# Silicon consumed by displacement growth of molybdenum on a polysilicon gate line

## Problem

Molybdenum hexafluoride reacts with a model polysilicon gate line. Solid silicon reduces the fluoride, metal stays on the line, and the fluorine leaves as SiF₄ or SiF₂. Let $d_{\rm Si}$ be the silicon thickness consumed and $d_{\rm M}$ the metal thickness grown. Find $R=d_{\rm Si}/d_{\rm M}$, its limits with their leading corrections, and the crossovers.

**Data.** The molar volumes are assumed model parameters: $V_{\rm Si}$ = 12 cm³/mol and $V_{\rm M}$ = 9.4 cm³/mol. The required metal thickness is 20 nm. Two line shapes are treated:

- a flat-topped line of height $H$ = 100 nm, whose side walls are covered by inert dielectric;
- a line of semicircular cross-section with radius $a$ = 50 nm, whose flat face rests on inert oxide.

**Premises.** All reduced metal stays in the film, no silicide forms, and the film stays in contact with the silicon. On the flat line the consumed silicon and the film have the same area.

## (a) Dimensional analysis and the basic ratio

For the flat line the dimensional quantities are $d_{\rm Si}$, $d_{\rm M}$, $V_{\rm Si}$ and $V_{\rm M}$. They contain two independent dimensions, length and amount of substance. Buckingham's theorem therefore leaves two groups, $R$ and

$$v=\frac{V_{\rm Si}}{V_{\rm M}},$$

so $R$ is a function of $v$ and of pure numbers that describe the chemistry and the film.

The atom balance fixes this function. For a single product SiF$_y$,

$$\mathrm{MoF_6}+\frac6y\,\mathrm{Si}\rightarrow \mathrm{Mo}+\frac6y\,\mathrm{SiF}_y .$$

Per unit area, $d_{\rm M}/V_{\rm M}$ moles of metal require $(6/y)\,d_{\rm M}/V_{\rm M}$ moles of silicon. For a dense film,

$$\boxed{R=\frac6y\,\frac{V_{\rm Si}}{V_{\rm M}}}$$

The model gives $R$ = 1.91 for SiF₄ and $R$ = 3.83 for SiF₂. The second value is twice the first, because each silicon atom then carries away half as much fluorine.

## (b) Three further pure numbers

Define, as totals over the whole deposition:

- $r$: moles of SiF₂ leaving per mole of SiF₄;
- $g$: metal atoms deposited by hydrogen per metal atom deposited by silicon, through $\mathrm{MoF_6+3H_2\rightarrow Mo+6HF}$, with HF leaving without attacking silicon;
- $\phi$: the void fraction of the film volume.

The mean number of fluorine atoms per departing silicon atom is $(4+2r)/(1+r)$. The silicon atoms consumed per displaced metal atom are therefore

$$N(r)=\frac{6(1+r)}{4+2r}=\frac{3(1+r)}{2+r}.$$

Hydrogen multiplies the number of metal atoms by $1+g$. Voids multiply the film thickness by $1/(1-\phi)$. Hence

$$R=v\,\frac{3(1+r)}{2+r}\,\frac{1-\phi}{1+g}. \tag{1}$$

**Product ratio $r$.** Expansion at the two ends gives

$$N=\frac32\left(1+\frac r2+\dots\right)\quad(r\ll1),\qquad N=3\left(1-\frac1r+\dots\right)\quad(r\gg1).$$

Take the crossover as the point where $N$ is midway between its limits $3/2$ and $3$. Then $N=9/4$, which gives $r=2$.

**Hydrogen ratio $g$.** With $R_0$ the value of $R$ at $g=0$,

$$\frac{R}{R_0}=1-g+\dots\quad(g\ll1),\qquad \frac{R}{R_0}=\frac1g\left(1-\frac1g+\dots\right)\quad(g\gg1).$$

The leading forms $1$ and $1/g$ meet at $g=1$, where $R=R_0/2$.

**Void fraction $\phi$ and volume ratio $v$.** $R$ is linear in $1-\phi$ and in $v$, so neither dependence has a higher correction. $R$ tends to zero as $\phi\to1$ or $v\to0$, and grows in proportion to $v$ for large $v$.

**Combined corrections.** Equation (1) is a product, so for small $r$, $g$ and $\phi$ the first-order corrections add:

$$R\simeq\frac{3v}{2}\left(1+\frac r2-g-\phi\right). \tag{2}$$

For assumed values $r$ = 0.1, $g$ = 0.1 and $\phi$ = 0.05, equation (1) gives $R$ = 1.73 and equation (2) gives 1.72.

## (c) Flat line: surface level and exhaustion

**Surface level.** Measure the height $z$ of the metal surface upward from the original silicon surface. The interface has dropped by $d_{\rm Si}$ and the film adds $d_{\rm M}$, so

$$z=d_{\rm M}-d_{\rm Si}=(1-R)\,d_{\rm M}.$$

The crossover from a recessed to a raised surface lies at $R=1$. In terms of hydrogen it lies at $g^*=R_0-1$, provided $R_0>1$. Since $R=(1+g^*)/(1+g)$,

$$z=d_{\rm M}\,\frac{g-g^*}{1+g}.$$

Thus $z\to-g^*d_{\rm M}$ for $g\to0$ and $z\to d_{\rm M}$ for $g\to\infty$. For a dense film, $g^*$ = 0.915 with SiF₄ and 2.83 with SiF₂. The mixed case of part (b) leaves the surface 14.7 nm below its original level.

**Exhaustion.** The finite height adds one group, $\delta=R\,d_{\rm M}/H$. The remaining silicon height is

$$H-R\,d_{\rm M}=H(1-\delta).$$

For $\delta\ll1$ the remaining height tends to $H$, with the relative correction $-\delta$. Half the silicon is gone at $\delta=1/2$, and all of it at $\delta=1$. Without hydrogen, the metal thickness cannot exceed $H/R$.

| Dense film, $g=0$ | SiF₄ | SiF₂ |
|---|---|---|
| Silicon consumed for the required metal (nm) | 38.3 | 76.6 |
| Silicon height left (nm) | 61.7 | 23.4 |
| Metal thickness at half consumption (nm) | 26.1 | 13.1 |
| Metal thickness at exhaustion (nm) | 52.2 | 26.1 |

## (d) Semicircular line: the effect of curvature

On a curved line, $R$ from equation (1) remains the ratio of silicon volume consumed to film volume grown. The ratio of thicknesses differs from it. Let the silicon and the film remain concentric, and let $R$ be constant with $R>1$. The radius adds the group $\mu=d_{\rm M}/a$.

Let the remaining silicon core have radius $qa$. The film extends from $qa$ to $(q+\mu)a$. After division by the common factor $\pi a^2/2$, the balance of cross-sectional areas is

$$1-q^2=R\left[(q+\mu)^2-q^2\right].$$

This is the quadratic $q^2+2R\mu q+R\mu^2-1=0$. The root with $q=1$ at $\mu=0$ is

$$q=-R\mu+S,\qquad S=\sqrt{1+R(R-1)\mu^2}.$$

The thickness ratio $\kappa=d_{\rm Si}/d_{\rm M}=(1-q)/\mu$ is therefore

$$\boxed{\kappa=R+\frac{1-S}{\mu}} \tag{3}$$

**Thin film, $\mu\ll1$.** With $S\simeq1+R(R-1)\mu^2/2$,

$$\kappa\simeq R-\frac{R(R-1)}2\,\mu .$$

The flat-line ratio is recovered as $\mu\to0$.

**Near exhaustion.** Setting $q=0$ gives $\mu_0=1/\sqrt R$ and hence $\kappa=1/\mu_0=\sqrt R$. Now put $\mu=(1-\varepsilon)/\sqrt R$ and write equation (3) as

$$\kappa=R+\frac1\mu-\sqrt{\frac1{\mu^2}+R(R-1)} .$$

To first order, $1/\mu\simeq\sqrt R\,(1+\varepsilon)$, and the square root is $\sqrt{R^2+2R\varepsilon}\simeq R+\varepsilon$. Thus

$$\kappa\simeq\sqrt R+(\sqrt R-1)\,\varepsilon .$$

**Between the limits.** Differentiation of equation (3) gives

$$\frac{d\kappa}{d\mu}=\frac{1-S}{S\mu^2}<0,$$

because $S>1$ for $R>1$. The ratio falls steadily from $R$ to $\sqrt R$ as the core is consumed.

**Crossover.** Define it as the point where the thin-film line reaches the final value $\sqrt R$:

$$R-\frac{R(R-1)}2\mu_c=\sqrt R
\quad\Longrightarrow\quad
\mu_c=\frac{2}{\sqrt R\,(\sqrt R+1)} .$$

Since $\mu_c/\mu_0=2/(\sqrt R+1)<1$, the crossover comes before exhaustion.

Equation (3) is compared with its thin-film and near-exhaustion expansions, plotted against metal thickness for a dense film with SiF₂ as the product, no hydrogen and $a$ = 50 nm. The full ratio lies above both straight lines and approaches each at its own end. The thin-film line reaches $\sqrt R$ at the crossover, 17.3 nm, where the full ratio is still above that value.

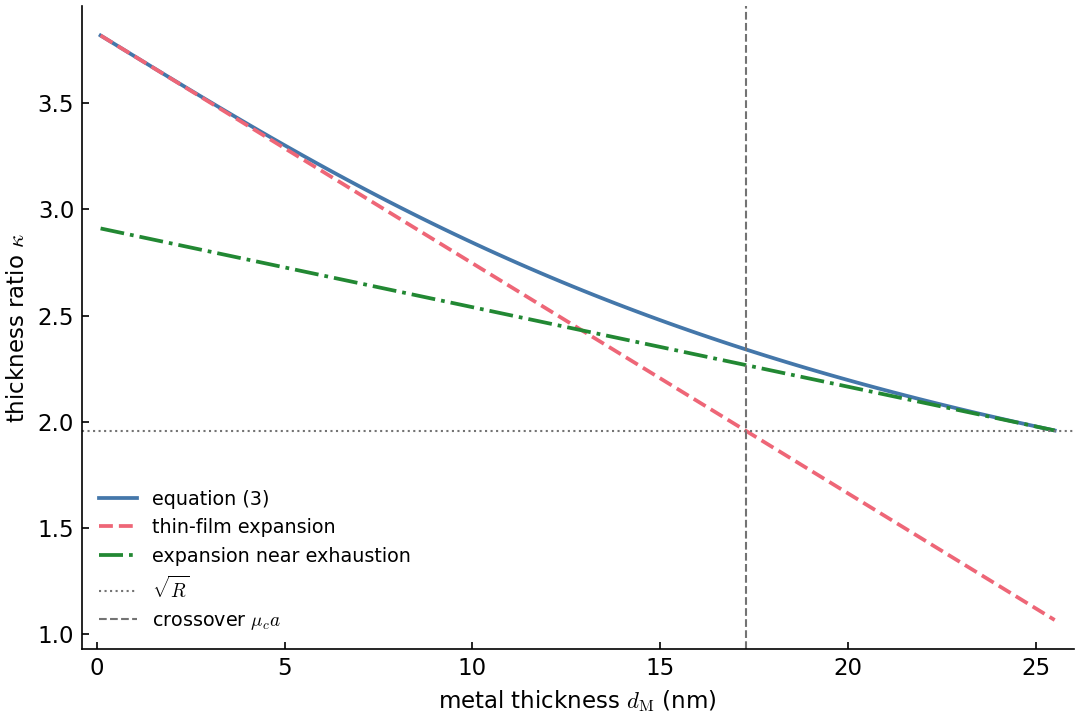

| Dense film, $g=0$ | SiF₄ | SiF₂ |
|---|---|---|
| Crossover metal thickness $\mu_c a$ (nm) | 30.3 | 17.3 |
| Metal thickness at exhaustion (nm) | 36.1 | 25.5 |
| $\kappa$ at the required thickness, equation (3) | 1.59 | 2.20 |
| Radial silicon loss (nm) | 31.7 | 43.9 |

The required thickness of 20 nm lies below the crossover for SiF₄ and above it for SiF₂. The matching expansions are the thin-film one for SiF₄, which gives $\kappa\simeq$ 1.56, and the one near exhaustion for SiF₂, which gives $\kappa\simeq$ 2.16.

## (e) Summary of regimes

| Parameter | Small regime | Large regime or end point | Crossover |
|---|---|---|---|
| $r$ | $N\simeq\frac32(1+\frac r2)$ | $N\simeq3(1-\frac1r)$ | $r=2$ |
| $g$ | $R\simeq R_0(1-g)$ | $R\simeq\frac{R_0}{g}(1-\frac1g)$ | $g=1$; level surface at $g=R_0-1$ |
| $\phi$ | $R$ reduced by the fraction $\phi$ | $R\to0$ as $\phi\to1$ | level surface at $R=1$ |
| $v$ | $R\propto v$ | $R\propto v$ | level surface at $R=1$ |
| $\delta$ | silicon fraction left $1-\delta$ | exhaustion at $\delta=1$ | $\delta=\frac12$ |
| $\mu$ | $\kappa\simeq R-\frac{R(R-1)}2\mu$ | $\kappa\to\sqrt R$ at $\mu=\frac1{\sqrt R}$ | $\mu=\frac{2}{\sqrt R(\sqrt R+1)}$ |

For the flat line with a dense film and no hydrogen, the model consumes 1.91 nm of silicon per nanometre of metal if the product is SiF₄, and 3.83 nm if it is SiF₂.